When the two $2s$ electrons of neon avoid each other, they lower the atom's energy. In second-order perturbation theory this lowering is a sum over the angular momentum $l$ of the orbitals into which the electrons are excited. For large $l$ the contributions shrink as $A\lambda^{-4}$, with $\lambda=l+\tfrac12$, and $A$ is known exactly. Yet a fit to four computed contributions, centred at $\lambda=11$, gives a coefficient about a quarter of a per cent too small. Either the radial grid misses the fastest radial motion, or the fit, which keeps only $\lambda^{-4}$ and $\lambda^{-6}$, suffers from leaving out a $\lambda^{-8}$ term. Which calculation would decide?

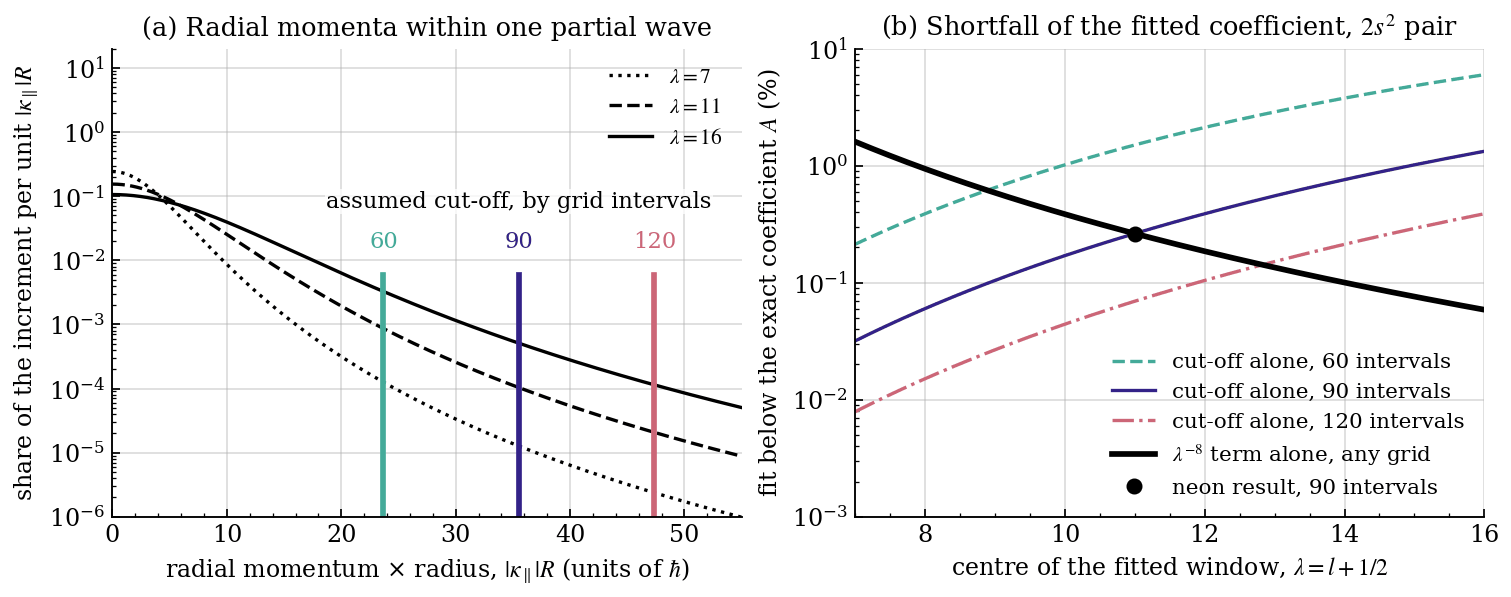

The black dot in panel (b) is the computed result. Two curves pass through it because each was scaled to explain the whole shortfall alone, so the dot itself favours neither. Their slopes differ, however. The neglected term fades as $\lambda$ grows, while the grid error rises.

Panel (a) shows why it rises. Here $\kappa_\parallel$ is the radial momentum and $R$ the distance from the nucleus. A grid is taken to lose everything to the right of its coloured line. Climb the line marked 90 from the dotted curve to the solid one: the height grows roughly fortyfold. High angular momenta probe short distances between the electrons, and short distances also need high radial momenta.

Now plan the test. Keep the same four contributions and refine the grid from 90 to 120 intervals. If the $\lambda^{-8}$ term is to blame, the shortfall stays where it is. If the grid is to blame, it drops to the salmon dash-dotted curve directly below the dot, losing about three-quarters of its size. If both contribute, only the grid's part shrinks, so the size of the drop tells you how large that part was. The sharp cut-off is a simplification, which makes "three-quarters" a rough figure, but a drop that large is easy to tell from a slight one.

Suppose you try to improve the fit as well, by replacing the two lowest values of $l$ with the next two higher ones. The four contributions are then centred at $\lambda=13$. Find the salmon curve and the thick black curve there. They almost touch, so both explanations predict that the shortfall roughly halves, and the calculation would decide nothing. Each change is informative alone, but together they cancel the difference you wanted to measure.

This gives a rule for planning: before running a test, work out what *each* explanation predicts for it, and choose conditions where the predictions lie far apart. A large change in the result is no evidence if both explanations expect it.